\section*{Solution key: percolation threshold for vacancy diffusion in heavily phosphorus-doped silicon}

\subsection*{Question}

Silicon contains a phosphorus background of density $C_{\mathrm P}$ and antimony of density $C_{\mathrm{Sb}}=0.002$ nm$^{-3}$. Densities are in nm$^{-3}$, with 1 nm$^{-3}=10^{21}$ cm$^{-3}$. After an anneal, the Sb depth profile is split into a part that has spread and a part that has stayed. The spread fraction is $f$. The following readings are made up for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{cccc}
Reading $i$ & $C_{\mathrm P}$ (nm$^{-3}$) & $C_i=C_{\mathrm P}+C_{\mathrm{Sb}}$ (nm$^{-3}$) & $f_i$ \\
\hline
1 & 0.208 & 0.210 & 0.22 \\
2 & 0.218 & 0.220 & 0.45 \\
3 & 0.248 & 0.250 & 0.77
\end{tabular}
\end{center}

The standard errors are $\sigma_f=0.01$ for each $f_i$ and $\sigma_C=0.001$ nm$^{-3}$ for each $C_i$, all independent. In addition, one calibration factor common to all densities has a relative standard error $\gamma=4\%$.

\textbf{Model.} Every dopant atom is a donor, and the donors are independent, uniformly distributed points. Two donors closer than $R$ are linked by a low-barrier vacancy path. The links are those of the starting arrangement. An Sb atom spreads if it belongs to the infinite linked cluster, and it stays otherwise. Since Sb is placed at random among the donors, $f$ is also the fraction of all donors in that cluster.

For random points linked in this way in three dimensions, take as given the critical mean coordination $B_c=2.735$ and the exponent $\beta=0.418$.

(a) Derive the threshold density, and find $B_c$ and $\beta$ in the Bethe approximation. (b) Test the Bethe approximation against the readings. (c) Infer $\beta$. (d) Infer the threshold $C^*$, the amplitude and the range $R$, with their standard errors. A discrepancy above three standard errors counts as a rejection.

\subsection*{(a) Threshold and Bethe approximation (5 marks)}

The mean number of donors within $R$ of a given donor is
\begin{equation}
B=\int_0^R 4\pi r^2 C\,dr=\frac{4\pi}{3}R^3C .
\end{equation}
An infinite cluster requires $B>B_c$. At fixed $R$ this means $C>C^*$, with
\begin{equation}
C^*=\frac{3B_c}{4\pi R^3},\qquad \frac{B}{B_c}=\frac{C}{C^*}.
\end{equation}

In the Bethe approximation the links form a tree without closed loops. The number $n$ of onward links at each donor then follows a Poisson distribution of mean $B$. A donor is outside the infinite cluster if all its $n$ branches are finite, so
\begin{equation}
1-f=\sum_{n=0}^{\infty}\frac{e^{-B}B^n}{n!}(1-f)^n=e^{-Bf}.
\end{equation}
Besides $f=0$, the solutions obey
\begin{equation}
B=\frac{-\ln(1-f)}{f}=1+\frac f2+\frac{f^2}{3}+\dots
\end{equation}
All terms of this series are positive, so a solution with $f>0$ requires $B>1$. By the extinction theorem for branching processes, the positive solution is then the connected fraction. Hence $B_c=1$, and to leading order above the threshold
\begin{equation}
f\simeq 2(B-1)=2\left(\frac{C}{C^*}-1\right),
\end{equation}
which means $\beta=1$.

\subsection*{(b) Test of the Bethe relation (4 marks)}

With $B=C/C^*$, each reading gives its own estimate of the threshold,
\begin{equation}
T_i=\frac{C_i f_i}{L_i},\qquad L_i=-\ln(1-f_i).
\end{equation}
If the Bethe relation holds, the three estimates agree within their errors. They are $T_1=0.186$, $T_2=0.166$ and $T_3=0.131$ nm$^{-3}$.

Differentiating $\ln T_i$ gives
\begin{equation}
\frac{dT_i}{T_i}=\frac{dC_i}{C_i}+\left[\frac1{f_i}-\frac1{(1-f_i)L_i}\right]df_i .
\end{equation}
Adding the independent parts in quadrature gives standard errors of 0.0014 nm$^{-3}$ for $T_1$ and 0.0022 nm$^{-3}$ for $T_3$. The difference $T_1-T_3$ is 21 times its standard error. A common density factor multiplies every $T_i$ alike and leaves this ratio of thresholds, $T_1/T_3$, unchanged. The Bethe relation is rejected.

\subsection*{(c) Exponent with a free amplitude (5 marks)}

Over the range of the readings, take the threshold law
\begin{equation}
f=A\left(\frac C{C^*}-1\right)^\beta
\end{equation}
with $A$ free. The quantity $y=f^{1/\beta}$ is then linear in $C$:
\begin{equation}
y=k(C-C^*),\qquad k=\frac{A^{1/\beta}}{C^*}.
\end{equation}
The outer readings fix the line, and the middle reading tests it. Let
\begin{equation}
t=\frac{C_2-C_1}{C_3-C_1},\qquad k=\frac{y_3-y_1}{C_3-C_1},\qquad r=y_2-(1-t)y_1-t\,y_3 .
\end{equation}
The correct exponent gives $r=0$ for error-free data.

To propagate the errors at fixed $\beta$, use
\begin{equation}
dt=\frac{dC_2-(1-t)\,dC_1-t\,dC_3}{C_3-C_1}.
\end{equation}
Density and fraction errors then combine into one quantity per reading, $e_i=dy_i-k\,dC_i$:
\begin{equation}
dr=e_2-(1-t)e_1-t\,e_3 .
\end{equation}
Since $dy_i=y_i\,df_i/(\beta f_i)$, the variances are
\begin{equation}
s_i^2=\left(\frac{y_i\sigma_f}{\beta f_i}\right)^2+k^2\sigma_C^2,\qquad
\sigma_r^2=s_2^2+(1-t)^2s_1^2+t^2s_3^2 .
\end{equation}

\begin{center}
\begin{tabular}{cccc}
$\beta$ & $r$ & $\sigma_r$ & $r/\sigma_r$ \\
\hline
1 & 0.0925 & 0.0217 & 4.3 \\
0.418 & -0.0058 & 0.0186 & -0.3
\end{tabular}
\end{center}

The law with $\beta=1$ is rejected even with a free amplitude. The three-dimensional exponent agrees with the readings within one standard error.

The donor density $C$ is varied in the plot of $f$, with the threshold laws for $\beta=1$ and $\beta=0.418$ fixed by the outer readings, and the Bethe relation fixed by the first reading through $C^*=T_1=0.186$ nm$^{-3}$. At the middle reading, the curve with the three-dimensional exponent passes close to the point, while the straight line for $\beta=1$ runs below it. The Bethe curve lies below both the middle and the last reading.

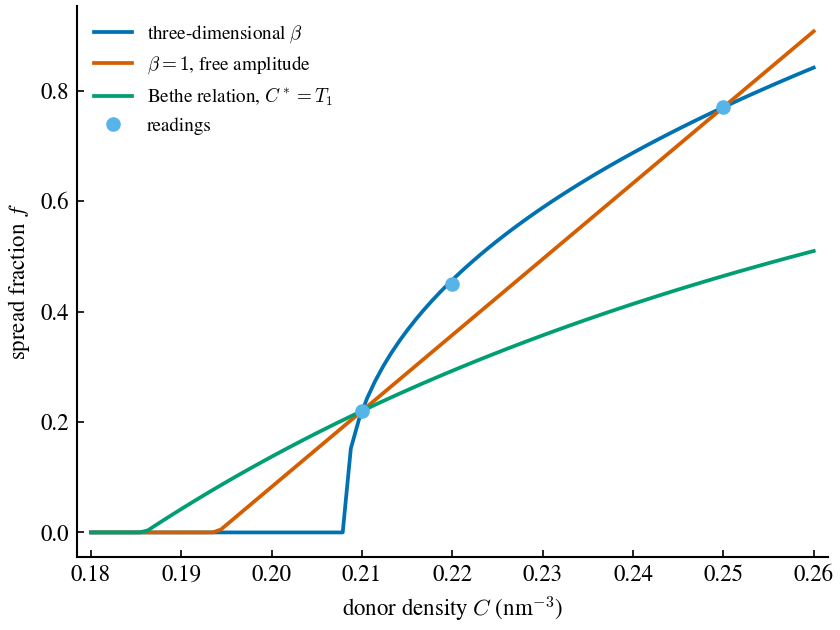

The exponent can also be inferred directly, as the root $\hat\beta$ of $r(\beta)=0$. With $q=1/\beta$,
\begin{equation}
\frac r{y_2}=1-g(q),\qquad g(q)=(1-t)\left(\frac{f_1}{f_2}\right)^q+t\left(\frac{f_3}{f_2}\right)^q .
\end{equation}
The function $g$ is strictly convex and $g(0)=1$, so $g=1$ has at most one root with $q>0$. The solution found below is therefore unique.

A data error $dr$ shifts the root by $-dr/r'(\hat\beta)$, where
\begin{equation}
r'(\beta)=-\frac{y_2\ln f_2-(1-t)y_1\ln f_1-t\,y_3\ln f_3}{\beta^2},\qquad
\sigma_\beta=\frac{\sigma_r}{|r'(\hat\beta)|}.
\end{equation}
The result is
\begin{equation}
\hat\beta=0.44\pm 0.06.
\end{equation}
This interval contains the given three-dimensional exponent. Part (d) therefore uses $\beta=0.418$ and $B_c=2.735$ as fixed numbers.

\subsection*{(d) Threshold, amplitude and link range (6 marks)}

\textbf{Threshold.} The line reaches $y=0$ at
\begin{equation}
C^*=C_1-\frac{y_1}{k}=\frac{y_3C_1-y_1C_3}{y_3-y_1}.
\end{equation}
The readings give $y_1=0.0267$, $y_3=0.5351$ and $k=12.7$ nm$^3$. Differentiation gives
\begin{equation}
dC^*=\frac{-y_3e_1+y_1e_3}{k(y_3-y_1)},\qquad
\sigma_*=\frac{\sqrt{y_3^2s_1^2+y_1^2s_3^2}}{k(y_3-y_1)} .
\end{equation}
Hence, before the calibration error is added,
\begin{equation}
C^*=(0.2079\pm 0.0011)\ \mathrm{nm}^{-3}.
\end{equation}

\textbf{Amplitude.} Let $w=kC^*=A^{1/\beta}$. Then
\begin{equation}
w=\frac{y_3C_1-y_1C_3}{C_3-C_1},\qquad dw=\frac{C_1e_3-C_3e_1}{C_3-C_1},
\end{equation}
and, since $A=w^\beta$,
\begin{equation}
\frac{\sigma_A}{A}=\frac{\beta}{w}\,\frac{\sqrt{C_1^2s_3^2+C_3^2s_1^2}}{C_3-C_1}.
\end{equation}
This gives $A=1.50\pm 0.03$.

\textbf{Common factors.} If all $f_i$ are multiplied by one factor, $y_1$ and $y_3$ change in the same ratio. The threshold is unchanged, and $A$ takes up the factor. If all $C_i$ are multiplied by one factor, $C^*$ is multiplied by it and $A$ is unchanged. The calibration error therefore enters $C^*$ with its full relative size $\gamma$:
\begin{equation}
\left(\frac{\sigma_{C^*}}{C^*}\right)^2=\left(\frac{\sigma_*}{C^*}\right)^2+\gamma^2 .
\end{equation}
The total standard error of $C^*$ is 0.0084 nm$^{-3}$, and the calibration is the larger contribution.

\textbf{Link range.} Inverting the threshold condition gives
\begin{equation}
R=\left(\frac{3B_c}{4\pi C^*}\right)^{1/3},\qquad
\frac{\sigma_R}{R}=\frac13\,\frac{\sigma_{C^*}}{C^*}.
\end{equation}
The cube root reduces the relative error to one third, so
\begin{equation}
R=(1.46\pm 0.02)\ \mathrm{nm}.
\end{equation}
Combining the same $C^*$ with the rejected value $B_c=1$ would give $R=1.05$ nm. This differs from the accepted value by more than three standard errors, so the choice of $B_c$ has to be settled before $R$ is quoted.

\textbf{Range of validity.} Since $f$ cannot exceed 1, the fitted power law must end at or before
\begin{equation}
C=C^*+\frac1k=0.287\ \mathrm{nm}^{-3}.
\end{equation}
All three readings lie below this density. The inferred $C^*$, $A$ and $R$ are parameters of the stated model and of the made-up readings.